\section{The Coulson contour integral for the $\pi$ energy}

The H\"uckel $\pi$ energy of a conjugated skeleton is a sum over the occupied roots of a characteristic polynomial. The residue theorem turns this sum into an integral along the imaginary axis, with an integrand built from the polynomial itself. The energy of one skeleton, and the energy difference between two skeletons with the same number of atoms, then follow from the coefficients of the polynomials without a search for their roots.

\subsection{Premises and conventions}

A skeleton of $N$ carbon atoms is represented by a graph with $N$ sites and $m$ bonds. Its adjacency matrix $A$ has $A_{rs}=A_{sr}=1$ if the sites $r$ and $s$ are bonded and $A_{rs}=0$ otherwise; in particular $A_{rr}=0$. Being real and symmetric, $A$ has $N$ real eigenvalues $x_1\ge x_2\ge\dots\ge x_N$, counted with multiplicity. Let $N_+$, $N_0$ and $N_-$ be the numbers of positive, zero and negative eigenvalues, and let $\rho$ be the largest of the $|x_j|$. We use four premises.

\begin{enumerate}
\item Each site carries one $p$ orbital, and these orbitals are orthonormal.
\item The one-electron Hamiltonian has the same diagonal element $\alpha$ on every site, the same element $\beta<0$ on every bond, and no other elements.
\item There are $N$ $\pi$ electrons, and they do not interact. The $\pi$ energy $E_\pi$ is the lowest sum of orbital energies that can be formed with at most two electrons in each orbital.
\item Neither the positive nor the negative eigenvalues make up more than half of the spectrum: $N_+\le N/2$ and $N_-\le N/2$.
\end{enumerate}

By the first two premises the Hamiltonian matrix and the orbital energies are
\begin{equation}
H=\alpha\,\mathbf{1}+\beta A,
\qquad
\varepsilon_j=\alpha+\beta x_j ,
\label{eq:levels}
\end{equation}
where $\mathbf{1}$ is the unit matrix. Because $\beta$ is negative, an orbital is bonding for $x_j>0$, nonbonding for $x_j=0$ and antibonding for $x_j<0$. The characteristic polynomial is defined with leading coefficient one,
\begin{equation}
P(z)=\det(z\,\mathbf{1}-A)=\prod_{j=1}^{N}(z-x_j).
\label{eq:P}
\end{equation}
A prime denotes the derivative with respect to the argument, so that $P'(iy)$ means $dP/dz$ evaluated at $z=iy$. The variables $z$ and $y$ are dimensionless, and $y$ is real.

Two sum rules follow from the traces of $A$ and $A^2$. The diagonal of $A$ vanishes, and each bond contributes twice to $\sum_{r,s}A_{rs}A_{sr}$. Hence
\begin{equation}
\sum_{j=1}^{N}x_j=\operatorname{tr}A=0,
\qquad
\sum_{j=1}^{N}x_j^2=\operatorname{tr}A^2=2m .
\label{eq:traces}
\end{equation}

\subsection{The $\pi$ energy as a sum of absolute values}

Let $n_j$ be the occupation of orbital $j$, with $0\le n_j\le 2$ and $\sum_j n_j=N$. By Eq.~\eqref{eq:levels} the energy of this filling is $N\alpha+\beta\sum_j n_jx_j$. Since $\beta<0$, the ground state is the filling that maximises $\sum_j n_jx_j$. Subtracting the first sum rule and using $|n_j-1|\le 1$ gives
\begin{equation}
\sum_{j}n_jx_j=\sum_{j}(n_j-1)\,x_j\le\sum_{j}|x_j|\equiv\mathcal{E}.
\label{eq:bound}
\end{equation}
The dimensionless quantity $\mathcal{E}$ is called the energy of the graph.

Equality in Eq.~\eqref{eq:bound} requires $n_j=2$ for every bonding orbital and $n_j=0$ for every antibonding orbital, and it places no condition on the nonbonding ones. Such a filling puts $2N_+$ electrons into the bonding orbitals and must accommodate the remaining $N-2N_+$ in the $N_0$ nonbonding orbitals. It therefore exists when
\begin{equation}
0\le N-2N_+\le 2N_0 .
\end{equation}
The left inequality is $N_+\le N/2$. With $N=N_++N_0+N_-$ the right inequality becomes $N_-\le N/2$. These are the two conditions of the fourth premise, so the bound is attained and
\begin{equation}
E_\pi=N\alpha+\beta\,\mathcal{E}.
\label{eq:Epi}
\end{equation}
A larger $\mathcal{E}$ means a lower $\pi$ energy. By the first sum rule the positive eigenvalues and the negative eigenvalues have sums of equal magnitude, and so
\begin{equation}
\mathcal{E}=2\sum_{x_j>0}x_j .
\label{eq:half}
\end{equation}

The fourth premise holds for every alternant skeleton, that is, one whose sites can be divided into two classes such that each bond joins sites of different classes. To see this, let $S$ be the diagonal matrix with entries $+1$ on one class and $-1$ on the other. Then $S^2=\mathbf{1}$ and $SAS=-A$, because every nonzero element of $A$ is multiplied by one factor $+1$ and one factor $-1$. The matrices $A$ and $-A$ are thus similar, the nonzero eigenvalues come in pairs $\pm x_j$, and $N_+=N_-\le N/2$.

For a nonalternant skeleton the fourth premise is a separate condition. The three-membered ring has the eigenvalues $2,-1,-1$, so that $N_-=2$ exceeds $N/2$. Its three electrons give $\sum_j n_jx_j=3$, whereas $\mathcal{E}=4$.

\subsection{The contour integral}

We seek a function whose poles lie at the eigenvalues and whose residues are the eigenvalues themselves. The logarithmic derivative of Eq.~\eqref{eq:P} is
\begin{equation}
\frac{P'(z)}{P(z)}=\sum_{j=1}^{N}\frac{1}{z-x_j}.
\end{equation}
Multiplication by $z$ produces the required residues, but the product tends to $N$ at infinity. We subtract this constant, which changes no residue, and use $z/(z-x_j)-1=x_j/(z-x_j)$ to obtain
\begin{equation}
f(z)\equiv\frac{zP'(z)}{P(z)}-N=\sum_{x_j\ne0}\frac{x_j}{z-x_j}.
\label{eq:f}
\end{equation}
Each nonzero eigenvalue is a simple pole of $f$, with residue equal to the eigenvalue times its multiplicity. A zero eigenvalue contributes nothing to the sum. Any singularity of the quotient at $z=0$ is therefore removable, and we assign the limiting value $f(0)=-(N-N_0)$. With this assignment $f$ is analytic on the whole imaginary axis, whether or not nonbonding orbitals are present.

The decay of $f$ at large $|z|$ follows from the identity
\begin{equation}
\frac{x_j}{z-x_j}=\frac{x_j}{z}+\frac{x_j^2}{z\,(z-x_j)} .
\end{equation}
On summation over $j$ the first term drops out by the first sum rule. In the second term $|z-x_j|\ge|z|-\rho$, and the second sum rule then gives
\begin{equation}
|f(z)|\le\frac{2m}{|z|\,(|z|-\rho)}
\qquad\text{for } |z|>\rho .
\label{eq:decay}
\end{equation}

Choose a radius $R>\rho$ and a closed contour $C_R$ made of two pieces. The first is the semicircle $\Gamma_R$, given by $z=Re^{i\theta}$ with $\theta$ increasing from $-\pi/2$ to $\pi/2$. The second is the segment of the imaginary axis that runs downward from $iR$ to $-iR$. This contour is traversed counterclockwise, passes through no pole, and encloses the positive eigenvalues and none of the negative ones. The residue theorem and Eq.~\eqref{eq:half} give
\begin{equation}
\oint_{C_R}f(z)\,dz=2\pi i\sum_{x_j>0}x_j=\pi i\,\mathcal{E}.
\label{eq:residue}
\end{equation}
On the straight segment $z=iy$ and $dz=i\,dy$, with $y$ running from $R$ to $-R$. Reversing these limits supplies a minus sign, so Eq.~\eqref{eq:residue} reads
\begin{equation}
\int_{\Gamma_R}f(z)\,dz-i\int_{-R}^{R}f(iy)\,dy=\pi i\,\mathcal{E}.
\label{eq:split}
\end{equation}
The semicircle has length $\pi R$, and Eq.~\eqref{eq:decay} bounds its contribution:
\begin{equation}
\left|\int_{\Gamma_R}f(z)\,dz\right|\le\frac{2\pi m}{R-\rho}\longrightarrow0
\qquad\text{as } R\to\infty .
\end{equation}
The same estimate shows that $f(iy)$ falls off at least as fast as $y^{-2}$, so the integral along the axis converges absolutely. Letting $R\to\infty$ in Eq.~\eqref{eq:split}, dividing by $\pi i$ and inserting the definition of $f$, we arrive at the Coulson integral formula,
\begin{equation}
\mathcal{E}=\sum_{j=1}^{N}|x_j|
=\frac{1}{\pi}\int_{-\infty}^{\infty}
\left[N-\frac{iy\,P'(iy)}{P(iy)}\right]dy .
\label{eq:coulson}
\end{equation}
Its proof used the reality of the eigenvalues and the sum rules \eqref{eq:traces}, so it holds for every graph. The four premises enter when $\mathcal{E}$ is converted into a $\pi$ energy by Eq.~\eqref{eq:Epi}.

\subsection{The real form of the integrand}

Write $g(y)=-f(iy)$ for the bracket in Eq.~\eqref{eq:coulson}. By Eq.~\eqref{eq:f},
\begin{equation}
g(y)=\sum_{x_j\ne0}\frac{x_j}{x_j-iy}
=\sum_{x_j\ne0}\frac{x_j^2}{x_j^2+y^2}
+i\sum_{x_j\ne0}\frac{x_j\,y}{x_j^2+y^2}.
\label{eq:g}
\end{equation}
The imaginary part is odd in $y$ and absolutely integrable by Eq.~\eqref{eq:decay}, so its integral is zero. For an alternant skeleton it vanishes at each $y$, because the terms of a pair $\pm x_j$ cancel. The real part is even in $y$, and therefore
\begin{equation}
\mathcal{E}=\frac{2}{\pi}\int_0^{\infty}\operatorname{Re}g(y)\,dy .
\label{eq:real}
\end{equation}
Each nonzero eigenvalue contributes to $\operatorname{Re}g$ a Lorentzian of height one and half-width $|x_j|$, for which
\begin{equation}
\frac{2}{\pi}\int_0^{\infty}\frac{x_j^2}{x_j^2+y^2}\,dy
=\frac{2}{\pi}\,|x_j|\left[\arctan\frac{y}{|x_j|}\right]_0^{\infty}=|x_j| .
\end{equation}
Summing over $j$ recovers $\sum_j|x_j|$ and confirms the sign and the prefactor of Eq.~\eqref{eq:coulson} by real integration.

\subsection{The logarithmic form and the difference of two energies}

An integration by parts removes the derivative of $P$. Since $|iy-x_j|^2=y^2+x_j^2$, we may define for $y\ne0$ the even, nonnegative function
\begin{equation}
L(y)=\ln\left|\frac{P(iy)}{(iy)^N}\right|
=\frac12\sum_{j=1}^{N}\ln\left(1+\frac{x_j^2}{y^2}\right).
\label{eq:L}
\end{equation}
Differentiating term by term and comparing with Eq.~\eqref{eq:g} gives
\begin{equation}
-y\,\frac{dL}{dy}=\sum_{j=1}^{N}\frac{x_j^2}{x_j^2+y^2}=\operatorname{Re}g(y).
\end{equation}
On an interval $0<\delta\le y\le Y$ it follows that
\begin{equation}
\int_\delta^{Y}\operatorname{Re}g(y)\,dy
=\delta\,L(\delta)-Y\,L(Y)+\int_\delta^{Y}L(y)\,dy .
\label{eq:parts}
\end{equation}
Two estimates control the boundary terms. The inequality $\ln(1+u)\le u$ with the second sum rule gives the first of them, and $|x_j|\le\rho$ gives the second:
\begin{equation}
0\le L(y)\le\frac{m}{y^2},
\qquad
0\le L(y)\le\frac{N}{2}\ln\left(1+\frac{\rho^2}{y^2}\right).
\end{equation}
By the first, $Y L(Y)\to0$ as $Y\to\infty$, and $L$ is integrable at infinity. By the second, $L$ grows at most logarithmically as $y\to0$, so that $\delta\,L(\delta)\to0$ and $L$ is integrable at the origin. Taking both limits in Eq.~\eqref{eq:parts}, and using Eq.~\eqref{eq:real} and the evenness of $L$, we find
\begin{equation}
\mathcal{E}=\frac{2}{\pi}\int_0^{\infty}L(y)\,dy
=\frac{1}{\pi}\int_{-\infty}^{\infty}\ln\left|\frac{P(iy)}{(iy)^N}\right|dy .
\label{eq:log}
\end{equation}

Now take two graphs with the same number of sites $N$ and with characteristic polynomials $P_1$ and $P_2$. Each of the two integrals \eqref{eq:log} converges absolutely, so they may be subtracted under one integral sign. The factors $(iy)^N$ cancel because the values of $N$ agree, which leaves
\begin{equation}
\mathcal{E}_1-\mathcal{E}_2
=\frac{1}{\pi}\int_{-\infty}^{\infty}\ln\left|\frac{P_1(iy)}{P_2(iy)}\right|dy .
\label{eq:diff}
\end{equation}
If both skeletons satisfy the four premises with the same $\alpha$ and $\beta$, the terms $N\alpha$ in Eq.~\eqref{eq:Epi} cancel as well, and
\begin{equation}
E_{\pi,1}-E_{\pi,2}=\beta\,(\mathcal{E}_1-\mathcal{E}_2).
\label{eq:diffE}
\end{equation}
The right-hand side of Eq.~\eqref{eq:diff} is thus the $\pi$-energy difference in units of $\beta$. A positive value means that skeleton 1 lies lower.

The two graphs need not have the same number of bonds or of nonbonding orbitals. By Eq.~\eqref{eq:P}, $|P(iy)|$ is proportional to $|y|^{N_0}$ in the limit of small $y$. The integrand of Eq.~\eqref{eq:diff} therefore equals $\bigl(N_0^{(1)}-N_0^{(2)}\bigr)\ln|y|$ plus a function that is bounded near the origin, where the superscripts label the graphs. This singularity is integrable.

\subsection{Alternant skeletons and the counting of bonds}

For an alternant skeleton the pairing of the eigenvalues allows Eq.~\eqref{eq:P} to be written as
\begin{equation}
P(z)=z^{N_0}\prod_{j=1}^{N_+}\left(z^2-x_j^2\right)
=\sum_{k\ge0}(-1)^k\,b_k\,z^{N-2k}.
\label{eq:alt}
\end{equation}
Here $b_k$ is the sum of all products of $k$ factors with distinct indices chosen from $x_1^2,\dots,x_{N_+}^2$. Consequently $b_0=1$, every $b_k$ is nonnegative, and $b_k=0$ for $k>N_+$. The second sum rule gives $b_1=m$. On the imaginary axis the alternating signs disappear, since $(-1)^k(iy)^{-2k}=y^{-2k}$, and Eq.~\eqref{eq:log} becomes
\begin{equation}
\mathcal{E}=\frac{2}{\pi}\int_0^{\infty}
\ln\left(1+\frac{b_1}{y^2}+\frac{b_2}{y^4}+\cdots\right)dy .
\label{eq:coeff}
\end{equation}
At each $y>0$ the integrand increases strictly with each coefficient. A comparison rule follows: if two alternant skeletons have $b_k^{(1)}\ge b_k^{(2)}$ for all $k$, with strict inequality for at least one $k$, then $\mathcal{E}_1>\mathcal{E}_2$.

For a skeleton without rings the coefficients can be obtained by counting. Such a skeleton is alternant, because the sites of each connected part can be classed by the parity of their distance from a chosen site. Expand the determinant in Eq.~\eqref{eq:P} as a sum over permutations of the sites. A permutation gives a nonzero term when each site is either left fixed or sent to a bonded neighbour, and gives zero otherwise. A cycle of length three or more in such a permutation would trace out a ring, and there is none. Each contributing permutation therefore consists of $k$ interchanges along bonds that share no site, together with $N-2k$ fixed sites.

The sign of this permutation is $(-1)^k$. Each interchange supplies the factor $(-A_{rs})(-A_{sr})=1$, and each fixed site supplies the factor $z$. The term is thus $(-1)^kz^{N-2k}$. Comparison with Eq.~\eqref{eq:alt} shows that, for a skeleton without rings, $b_k$ is the number of ways of choosing $k$ bonds no two of which share a site.

\subsection{Butadiene against trimethylenemethane}

Let skeleton 1 be that of butadiene, a chain of four sites, and skeleton 2 that of trimethylenemethane, a central site bonded to three outer sites. Both have $N=4$ and $m=3$. Neither contains a ring, so both are alternant and satisfy the fourth premise. We describe both by the first three premises with common values of $\alpha$ and $\beta$.

In the chain, the two terminal bonds form the single pair of bonds without a common site, so $b_2=1$. In trimethylenemethane all three bonds meet at the centre, so $b_2=0$. With $b_1=3$ for both,
\begin{equation}
P_1(z)=z^4-3z^2+1,
\qquad
P_2(z)=z^4-3z^2 .
\label{eq:polys}
\end{equation}
The comparison rule already gives $\mathcal{E}_1>\mathcal{E}_2$. On the imaginary axis $P_1(iy)=y^4+3y^2+1$ and $P_2(iy)=y^4+3y^2$, so Eq.~\eqref{eq:diff} expresses the difference as
\begin{equation}
\Delta\mathcal{E}\equiv\mathcal{E}_1-\mathcal{E}_2
=\frac{2}{\pi}\int_0^{\infty}\ln\left[1+\frac{1}{y^2\,(y^2+3)}\right]dy .
\label{eq:example}
\end{equation}
The integrand diverges as $-2\ln y$ at the origin, in accordance with the double zero of $P_2$ at $z=0$.

The two energies can be found separately from Eq.~\eqref{eq:coulson}, still without the roots. For an alternant skeleton with four sites and at least one bond, put $c=\sqrt{b_2}$ and $Q(y)=P(iy)=y^4+b_1y^2+c^2$. Since $iy\,P'(iy)=y\,dQ/dy$, the integrand is
\begin{equation}
g(y)=4-\frac{4y^4+2b_1y^2}{Q(y)}=\frac{2b_1y^2+4c^2}{Q(y)} .
\label{eq:gfour}
\end{equation}
For $c>0$ define
\begin{equation}
J_0=\int_0^{\infty}\frac{dy}{Q(y)},
\qquad
J_2=\int_0^{\infty}\frac{y^2\,dy}{Q(y)} .
\end{equation}
Because $Q(c/y)=c^2Q(y)/y^4$, the substitution $y\to c/y$ gives $J_2=cJ_0$. Next set $u=y-c/y$, which increases from $-\infty$ to $\infty$ as $y$ runs over the positive axis. Then $du=(1+c/y^2)\,dy$ and $Q/y^2=u^2+b_1+2c$, so that
\begin{equation}
2J_2=J_2+cJ_0=\int_{-\infty}^{\infty}\frac{du}{u^2+b_1+2c}
=\frac{\pi}{\sqrt{b_1+2c}} .
\end{equation}
Inserting Eq.~\eqref{eq:gfour} into Eq.~\eqref{eq:real} now yields
\begin{equation}
\mathcal{E}=\frac{2}{\pi}\left(2b_1J_2+4c^2J_0\right)
=\frac{4}{\pi}\,(b_1+2c)\,J_2
=2\sqrt{b_1+2\sqrt{b_2}} .
\label{eq:closed}
\end{equation}
For $c=0$, Eq.~\eqref{eq:gfour} reduces to $g=2b_1/(y^2+b_1)$, and Eq.~\eqref{eq:real} gives $\mathcal{E}=2\sqrt{b_1}$. Equation~\eqref{eq:closed} therefore covers this case too. For the two skeletons,
\begin{equation}
\mathcal{E}_1=2\sqrt5=4.47214,
\qquad
\mathcal{E}_2=2\sqrt3=3.46410,
\qquad
\Delta\mathcal{E}=1.00803.
\label{eq:values}
\end{equation}

The roots provide an independent check. The factorisation $P_1=(z^2-z-1)(z^2+z-1)$ gives the eigenvalues $\pm(\sqrt5+1)/2$ and $\pm(\sqrt5-1)/2$, whose absolute values add up to $2\sqrt5$. The roots of $P_2$ are $\pm\sqrt3$ and a double zero, whose absolute values add up to $2\sqrt3$. In the ground state of skeleton 2, two electrons fill the bonding orbital and two occupy the pair of nonbonding orbitals. By the third premise the energy does not depend on how the latter two are distributed within that pair.

For a direct numerical evaluation of Eq.~\eqref{eq:example}, let $D(Y)$ be its right-hand side with the upper limit replaced by $Y$. The integrand is positive and, by $\ln(1+u)\le u$, smaller than $y^{-4}$. The remainder thus obeys
\begin{equation}
0<\Delta\mathcal{E}-D(Y)<\frac{2}{\pi}\int_Y^{\infty}\frac{dy}{y^4}=\frac{2}{3\pi Y^3}.
\label{eq:tail}
\end{equation}
The table lists $D(Y)$ from numerical quadrature, the remainder formed with $\Delta\mathcal{E}=2\sqrt5-2\sqrt3$, and the bound \eqref{eq:tail}.

\begin{center}
\begin{tabular}{cccc}
\hline
$Y$ & $D(Y)$ & $\Delta\mathcal{E}-D(Y)$ & $2/(3\pi Y^3)$\\
\hline
1 & 0.92826 & 0.07978 & 0.21221\\
2 & 0.98952 & 0.01852 & 0.02653\\
4 & 1.00505 & 0.00298 & 0.00332\\
8 & 1.00763 & 0.00040 & 0.00041\\
\hline
\end{tabular}
\end{center}

Each remainder lies below its bound, and the interval $0<y<1$ supplies 92.1 percent of the difference. Quadrature over the whole positive axis gives 1.00803, in agreement with Eq.~\eqref{eq:values}.

Beyond $y=1$ the plotted integrands $L_1(y)$ of butadiene and $L_2(y)$ of trimethylenemethane, from Eq.~\eqref{eq:coeff}, draw together, because both skeletons have $b_1=3$ and both curves fall off as $3/y^2$. Toward the origin the term $b_2/y^4$, present only for butadiene, drives them apart, so that $L_1$ grows as $-4\ln y$ and $L_2$ only as $-2\ln y$. The area under their difference over the whole positive axis, multiplied by $2/\pi$, is $\Delta\mathcal{E}=1.00803$, and most of it lies to the left of the line $y=1$.

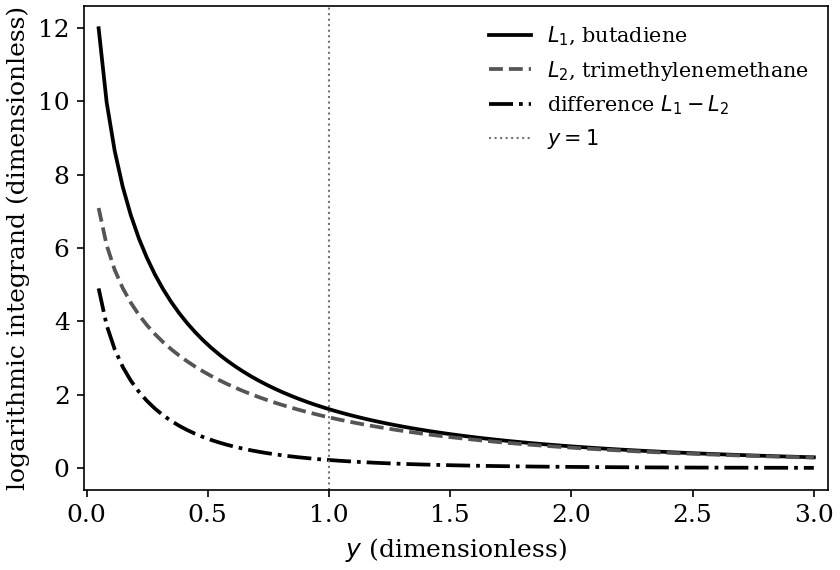

To express the result as an energy, take the assumed model parameter $\beta=-2.5$~eV. Equation~\eqref{eq:Epi} then gives $E_\pi-4\alpha=-11.18$~eV for butadiene and $E_\pi-4\alpha=-8.66$~eV for trimethylenemethane, and Eq.~\eqref{eq:diffE} gives
\begin{equation}
E_{\pi,1}-E_{\pi,2}=2\left(\sqrt5-\sqrt3\right)\beta=-2.52\ \text{eV}.
\end{equation}
In this model the $\pi$ energy of butadiene lies 2.52~eV below that of trimethylenemethane. The difference comes from the single coefficient in which the polynomials \eqref{eq:polys} differ, which counts the one pair of bonds in the chain that share no site.